\section*{The empty-core potential in a periodic cell}

\textbf{Lecturer.} We use Hartree atomic units, with lengths in bohr and energies in hartree. The empty-core model replaces a nucleus and its core electrons by an ion of valence $Z$, which acts on each valence electron through the potential
\begin{equation}
v(r)=\begin{cases}0, & r<r_c,\\ -Z/r, & r>r_c.\end{cases}
\label{eq:model}
\end{equation}
This potential is local: it multiplies the wave function and is the same for every angular momentum. A periodic simulation cell of volume $V$ holds $M$ fixed ions at positions $\mathbf R_j$ and $N=ZM$ electrons, so it is neutral. Electrons repel one another as $1/r$, and ions repel one another as point charges, $Z^2/r$. The volume per ion $\Omega$, the mean electron density $n$ and the density parameter $r_s$ are defined by
\begin{equation}
\Omega=\frac{V}{M},\qquad n=\frac{Z}{\Omega}=\frac{3}{4\pi r_s^3}.
\label{eq:density}
\end{equation}
The potential energy of an electron in the field of all the ions is $U(\mathbf r)=\sum_{\mathbf k}U_{\mathbf k}e^{i\mathbf k\cdot\mathbf r}$, where $\mathbf k$ runs over the reciprocal lattice of the cell. Its coefficients split into a structure factor $S$ and a form factor $\tilde v$:
\begin{equation}
U_{\mathbf k}=S(\mathbf k)\,\tilde v(k),\qquad
S(\mathbf k)=\frac1M\sum_j e^{-i\mathbf k\cdot\mathbf R_j},\qquad
\tilde v(q)=\frac1\Omega\int v(r)\,e^{-i\mathbf q\cdot\mathbf r}\,d^3r .
\label{eq:convention}
\end{equation}

\textbf{Student.} With a $1/r$ tail that integral does not converge, and at $q=0$ it is infinite. A Monte Carlo calculation needs a finite energy for the configurations it samples. What is the Hamiltonian?

\textbf{Lecturer.} Let $H_0$ be the Hamiltonian in which the $\mathbf k=0$ coefficient of each of the three interactions, electron--electron, ion--ion and electron--ion, is set to zero. We shall give the integral a meaning in two different ways. Both lead to the form factor and first zero
\begin{equation}
\tilde v(q)=-\frac{4\pi Z}{\Omega q^2}\cos(qr_c)\quad(q>0),\qquad q_0=\frac{\pi}{2r_c},
\label{eq:form}
\end{equation}
and to the Hamiltonian
\begin{equation}
H=H_0+N\varepsilon_c,\qquad \varepsilon_c=2\pi n r_c^2=\frac{3r_c^2}{2r_s^3}.
\label{eq:energy}
\end{equation}

\section*{First route: screening and a limit}

\textbf{Lecturer.} Multiply all three interactions by $e^{-\mu r}$ with $\mu>0$, and let $\mu$ tend to zero at the end. Every integral now converges absolutely. The average of $e^{-i\mathbf q\cdot\mathbf r}$ over directions is $\sin(qr)/(qr)$, so
\begin{equation}
\tilde v_\mu(q)=-\frac{4\pi Z}{\Omega q}\int_{r_c}^\infty e^{-\mu r}\sin(qr)\,dr .
\end{equation}
The integral is the imaginary part of $e^{-(\mu-iq)r_c}/(\mu-iq)$, which gives
\begin{equation}
\tilde v_\mu(q)=-\frac{4\pi Z}{\Omega q}\,e^{-\mu r_c}\,
\frac{q\cos(qr_c)+\mu\sin(qr_c)}{q^2+\mu^2}.
\label{eq:screened}
\end{equation}
At fixed $q>0$ the limit $\mu\to0$ is the form factor in \eqref{eq:form}. The cosine is positive for $qr_c<\pi/2$, so $\tilde v$ is negative there and first vanishes at $q_0=\pi/(2r_c)$.

\textbf{Student.} I could cut the unscreened integral off at a radius $L$ instead. Then I get $[\cos(qr_c)-\cos(qL)]/q$, which has no limit as $L$ grows. Where did my second term go?

\textbf{Lecturer.} The exponential is a superposition of your sharp cutoffs, because $e^{-\mu r}=\int_r^\infty\mu e^{-\mu L}\,dL$. Your second term is averaged with that weight, and
\begin{equation}
\left|\int_{r_c}^\infty\mu e^{-\mu L}\cos(qL)\,dL\right|\le\frac{\mu}{\sqrt{\mu^2+q^2}},
\end{equation}
which tends to zero for $q>0$.

\textbf{Student.} At $q=0$ that bound says nothing, and \eqref{eq:form} diverges.

\textbf{Lecturer.} So we keep $\mu$ finite and collect the $\mathbf k=0$ terms of all three interactions. Setting $r_c=0$ in \eqref{eq:screened} shows that $e^{-\mu r}/r$ has the transform $4\pi/(q^2+\mu^2)$. The interaction of one unit charge with another and with all its periodic images is therefore
\begin{equation}
\phi_\mu(\mathbf r)=\frac{4\pi}{V\mu^2}+\frac{4\pi}{V}\sum_{\mathbf k\ne0}\frac{e^{i\mathbf k\cdot\mathbf r}}{k^2+\mu^2}.
\end{equation}
The first term, counted $N^2/2$ times, gives the electron--electron constant $2\pi nN/\mu^2$.

\textbf{Student.} There are $N(N-1)/2$ pairs, not $N^2/2$. The difference multiplies $1/\mu^2$, so you cannot drop it.

\textbf{Lecturer.} Each electron also interacts with its own images, with the energy $\frac12\lim_{r\to0}[\phi_\mu(\mathbf r)-e^{-\mu r}/r]$. This contains half of the constant $4\pi/(V\mu^2)$, so the count is $N(N-1)/2+N/2=N^2/2$. The same count for the ions gives $Z^2M^2/2=N^2/2$, and hence another $2\pi nN/\mu^2$. Since $S(0)=1$, the electron--ion constant is $N\tilde v_\mu(0)$, where
\begin{equation}
\tilde v_\mu(0)=-\frac{4\pi Z}{\Omega}\int_{r_c}^\infty r\,e^{-\mu r}\,dr
=-\frac{4\pi n}{\mu^2}\,e^{-\mu r_c}(1+\mu r_c).
\end{equation}
Per electron, the three constants add up to
\begin{equation}
\varepsilon(\mu)=\frac{4\pi n}{\mu^2}\left[1-e^{-\mu r_c}(1+\mu r_c)\right].
\end{equation}
The series $e^{-x}(1+x)=1-x^2/2+x^3/3-\dots$ then gives
\begin{equation}
\varepsilon(\mu)=2\pi n r_c^2-\frac{4\pi}{3}n\mu r_c^3+\dots
\end{equation}
The divergent terms have cancelled. As $\mu\to0$ the terms with $\mathbf k\ne0$ become those of $H_0$, and the constant becomes $2\pi nr_c^2$ per electron. Inserting $n$ from \eqref{eq:density} turns it into $3r_c^2/(2r_s^3)$, which proves \eqref{eq:energy}. For point ions, $r_c=0$, the constant is zero.

\textbf{Student.} You set $q=0$ first and removed the screening afterwards. The opposite order could give another number.

\textbf{Lecturer.} Take the opposite order. Subtract the Coulomb form factor $-4\pi Z/(\Omega q^2)$ from \eqref{eq:form}, and the non-Coulomb part has the limit
\begin{equation}
\lim_{q\to0}\left[\tilde v(q)+\frac{4\pi Z}{\Omega q^2}\right]
=\lim_{q\to0}4\pi n\,\frac{1-\cos(qr_c)}{q^2}=2\pi nr_c^2 .
\end{equation}
The orders agree because the screened empty core differs from the screened point ion by $Ze^{-\mu r}/r$ inside $r_c$ and by nothing outside. That difference is integrable and confined to a bounded region, so its transform is jointly continuous in $q$ and $\mu$. It is also positive, which fixes the sign of $\varepsilon_c$: emptying the core removes attraction.

\section*{Second route: the source and Gauss's theorem}

\textbf{Student.} All of that rests on a modified Coulomb law. I want the result with $1/r$ left as it is.

\textbf{Lecturer.} Then we find the charge distribution whose electrostatic potential is $-v(r)$, and use Poisson's equation.

\textbf{Student.} A shell of charge $Z$ and radius $r_c$ has the right potential outside. Inside it gives $Z/r_c$, and you need zero.

\textbf{Lecturer.} The shell is one of two parts. A shell of unit charge and radius $s$ has the density $\sigma_s(r)=\delta(r-s)/(4\pi s^2)$ and the potential $\psi_s(r)=1/\max(r,s)$. The product $s\psi_s(r)$ equals $1$ for $r<s$ and $s/r$ for $r>s$. Its derivative with respect to $s$ is therefore zero inside and $1/r$ outside, which is the shape of \eqref{eq:model}. Poisson's equation is linear, so the same operation applied to $\sigma_s$ gives the source $\rho$:
\begin{equation}
-v(r)=Z\,\frac{\partial}{\partial s}\bigl[s\,\psi_s(r)\bigr]_{s=r_c},\qquad
\rho(r)=Z\,\frac{\partial}{\partial s}\bigl[s\,\sigma_s(r)\bigr]_{s=r_c}.
\label{eq:source}
\end{equation}
By the product rule, $\rho$ is your shell plus the term $Zr_c\,\partial\sigma_s/\partial s$. This second term is a dipole layer. It carries no net charge, has no potential outside, and cancels the potential $Z/r_c$ inside.

\textbf{Student.} Now the source contains the derivative of a delta function. How do you calculate with it?

\textbf{Lecturer.} We integrate it against a function $f(\mathbf r)$ that is twice continuously differentiable in a ball containing the core. Put the ion at the origin, write $\bar f(s)$ for the mean of $f$ over the sphere of radius $s$, and define $u(s)=s\bar f(s)$. Since $\int\sigma_s f\,d^3r=\bar f(s)$, equation \eqref{eq:source} gives
\begin{equation}
\int\rho\,f\,d^3r=Z\,u'(r_c).
\label{eq:action}
\end{equation}
Gauss's theorem applied to $\nabla f$ reads
\begin{equation}
s^2\bar f'(s)=\int_0^s r^2\,\overline{\nabla^2f}(r)\,dr .
\end{equation}
Differentiate with respect to $s$ and use $(s^2\bar f')'=s\,u''$. The result is an initial-value problem,
\begin{equation}
u''(s)=s\,\overline{\nabla^2f}(s),\qquad u(0)=0,\qquad u'(0)=f(0).
\label{eq:ode}
\end{equation}
The form factor and the energy follow from two choices of $f$.

First take $f=e^{-i\mathbf q\cdot\mathbf r}$, for which $\nabla^2f=-q^2f$. Then $u''=-q^2u$ with $u(0)=0$ and $u'(0)=1$, so $u=\sin(qs)/q$, and
\begin{equation}
\int\rho\,e^{-i\mathbf q\cdot\mathbf r}\,d^3r=Z\cos(qr_c).
\end{equation}
With one source on each ion, the total source density has the Fourier coefficients $S(\mathbf k)Z\cos(kr_c)/\Omega$. An electron has charge $-1$, so $\nabla^2U$ is $4\pi$ times that density. A periodic solution requires a uniform compensating charge, which changes no coefficient with $\mathbf k\ne0$. For those coefficients,
\begin{equation}
-k^2U_{\mathbf k}=\frac{4\pi Z}{\Omega}\,S(\mathbf k)\cos(kr_c).
\end{equation}
Comparison with \eqref{eq:convention} gives \eqref{eq:form}, and any nonzero wave vector belongs to the reciprocal lattice of a suitable cell. The zero $q_0$ is the smallest wave number at which the transforms of the shell and of the dipole layer cancel.

\textbf{Student.} At $\mathbf k=0$ Poisson's equation leaves $U_{\mathbf k}$ undetermined. You have lost the very term we are after.

\textbf{Lecturer.} We obtain it from an energy difference. Fill a finite region of any shape with electrons at the uniform density $n$, and let the core lie in its interior. The electrostatic potential $\Phi$ of these electrons is finite and obeys $\nabla^2\Phi=4\pi n$ there. By the symmetry of the Coulomb interaction, their energy in the field of the ion equals the energy of the source in their field, $\int\rho\,\Phi\,d^3r$. So the second choice is $f=\Phi$. Equation \eqref{eq:ode} becomes $u''=4\pi ns$, with the solution
\begin{equation}
u(s)=\Phi(0)\,s+\frac{2\pi}{3}ns^3,
\label{eq:uphi}
\end{equation}
and \eqref{eq:action} gives
\begin{equation}
\int\rho\,\Phi\,d^3r=Z\,\Phi(0)+2\pi Znr_c^2 .
\end{equation}
The term $Z\Phi(0)$ is the energy of a point ion, and it carries all the dependence on the size and shape of the region. The excess is $2\pi Znr_c^2$ per ion. With $Z$ electrons per ion, this is $2\pi nr_c^2=3r_c^2/(2r_s^3)$ per electron.

\textbf{Student.} That holds for a uniform density. The electrons in a Monte Carlo configuration are correlated points, and even their mean density varies near the ions.

\textbf{Lecturer.} The uniform density serves as a probe of the Hamiltonian. Let $W(\mathbf r)$ be the difference between the potentials of the empty-core ions and of point ions. Each ion contributes to $W$ within its own core and nowhere else, so the excess per ion is the same in the periodic cell as in the finite region. The two Hamiltonians differ by
\begin{equation}
\sum_{i=1}^N W(\mathbf r_i)=NW_0+\sum_{i=1}^N\sum_{\mathbf k\ne0}W_{\mathbf k}\,e^{i\mathbf k\cdot\mathbf r_i}.
\end{equation}
We take the neutral point-ion Hamiltonian to have no $\mathbf k=0$ term. Adding the double sum to it produces $H_0$, so $H=H_0+NW_0$. For a uniform density the double sum averages to zero, and our result therefore says that $W_0=2\pi nr_c^2$. Since $W_0$ does not depend on the electron positions, \eqref{eq:energy} holds for every configuration and every wave function.

\section*{What each route assumes}

\textbf{Student.} If the routes share a premise, their agreement does not test it. Which premises are common to both?

\textbf{Lecturer.} Both use the local potential \eqref{eq:model} with fixed $Z$ and $r_c$, a neutral cell, ionic potentials that add linearly, and point-charge repulsion between the ions. Neither uses perturbation theory or a particular wave function.

The first route adds the premise that the infinite system is the limit of a screened one, with the same factor $e^{-\mu r}$ in all three interactions. From this it derives that the constant vanishes for point ions.

\textbf{Student.} Does the factor have to be the same? I could screen the ion with $e^{-\mu(r-r_c)}$, which also tends to one.

\textbf{Lecturer.} That multiplies $\tilde v_\mu$ by $e^{\mu r_c}$. The limit at $q>0$ is unchanged, but the sum of the constants becomes
\begin{equation}
\frac{4\pi n}{\mu^2}\left[1-(1+\mu r_c)\right]=-\frac{4\pi nr_c}{\mu},
\end{equation}
which diverges. Your electrons would see a tail of charge $Ze^{\mu r_c}$ while the ions see one another with charge $Z$. The form factor survives that mismatch and the energy does not.

The second route needs no screening. It uses Poisson's equation with a source that is a distribution, and functions $f$ that are smooth across the core. It determines an energy difference, so it takes the absence of a constant for point ions as a convention, where the first route derives it.

\textbf{Student.} Its sources would also act on one another. Does that change the ion--ion energy?

\textbf{Lecturer.} The sources represent the electron--ion potential, and the ion--ion energy is fixed separately by our premise. The two agree for ions at a distance $d>2r_c$. The potential of one source is then harmonic throughout the core of the other, so \eqref{eq:ode} gives $u''=0$ and \eqref{eq:action} gives $Z^2/d$. For overlapping cores, \eqref{eq:form} and \eqref{eq:energy} still hold, with $Z^2/d$ kept as a premise.

\textbf{Student.} And how much depends on the core being empty?

\textbf{Lecturer.} Put $v=-\lambda Z/r_c$ inside the core. The source is then $1-\lambda$ times $\rho$ plus $\lambda$ times your shell, and the shell integrates $f$ to $Zu(r_c)/r_c$. The two solutions for $u$ found above give
\begin{equation}
\tilde v(q)=-\frac{4\pi Z}{\Omega q^2}\left[(1-\lambda)\cos(qr_c)+\lambda\,\frac{\sin(qr_c)}{qr_c}\right],\qquad
\varepsilon_c=2\pi nr_c^2\left(1-\frac{2\lambda}{3}\right).
\end{equation}
For the continuous potential, $\lambda=1$, the first zero moves to $\pi/r_c$ and the constant falls to one third of its empty-core value. The Coulomb tail therefore fixes neither of them.

\section*{The constant in a Monte Carlo calculation}

\textbf{Student.} A constant in the Hamiltonian cannot affect the sampling. Why keep it?

\textbf{Lecturer.} For a trial function $\Psi$, the local energy $H\Psi/\Psi$ shifts by $N\varepsilon_c$ and its variance is unchanged. The propagator over an imaginary time $\tau$ factorises as $e^{-\tau H}=e^{-\tau N\varepsilon_c}e^{-\tau H_0}$, so at fixed $N$ and $V$ the constant cancels from the normalised distributions of diffusion, auxiliary-field and path-integral calculations. But $\varepsilon_c$ is proportional to $1/V$. At fixed $N$ and $r_c$ it contributes the pressure
\begin{equation}
P_c=-\frac{\partial(N\varepsilon_c)}{\partial V}=n\,\varepsilon_c=2\pi n^2r_c^2 .
\end{equation}

Take a model wiring metal on a face-centred cubic lattice, with an assumed valence $Z=3$, an assumed cube edge $a=7.6$ bohr and an assumed core radius $r_c=1.2$ bohr. Then $\Omega=a^3/4=109.7$ bohr$^3$ and $r_s=2.06$ bohr. The nearest-neighbour distance $a/\sqrt2=5.37$ bohr exceeds $2r_c$, so the cores do not overlap.

The first zero lies at $q_0=1.31$ bohr$^{-1}$. The two shortest nonzero reciprocal vectors of the crystal have the lengths $2\pi\sqrt3/a=1.43$ bohr$^{-1}$ and $4\pi/a=1.65$ bohr$^{-1}$. Both lie between $q_0$ and the second zero $3q_0$, so their form factors are positive, 0.670 eV and 1.37 eV, although $v(r)$ is nowhere positive.

The form factor $\tilde v(q)$ is plotted for the empty core, the continuous potential and a point ion, with $Z=3$, $\Omega=109.7$ bohr$^3$ and, for the two cores, $r_c=1.2$ bohr. The empty-core curve crosses zero at $q_0$, just below the two marked reciprocal vectors, whereas the continuous potential stays negative up to $\pi/r_c=2.62$ bohr$^{-1}$ and the point ion is negative throughout. All three have the same Coulomb tail, so the positive sign at these two vectors comes from emptying the core.

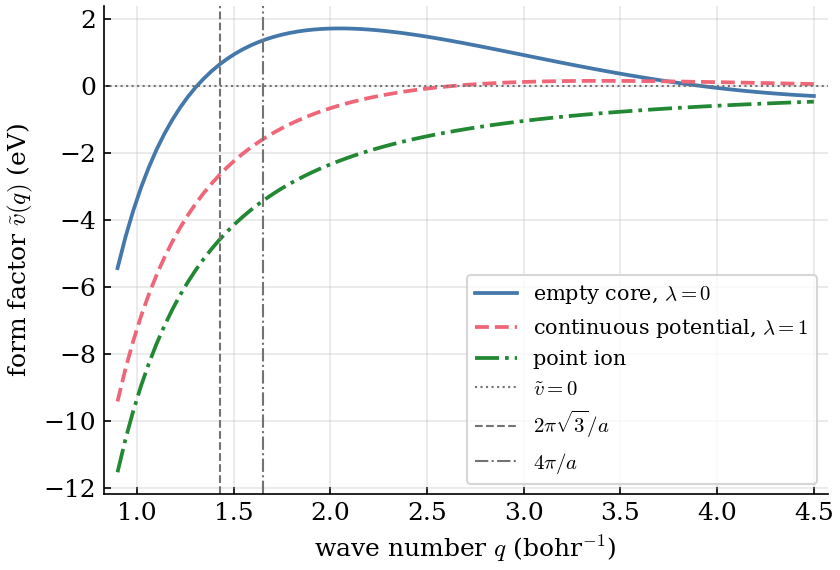

The constant is $\varepsilon_c=0.247$ hartree, or 6.73 eV, per electron. A calculation of this model with $H_0$ in place of $H$ would sample the same distributions, but its energy per electron would be too low by that amount, and its pressure too low by 199 GPa.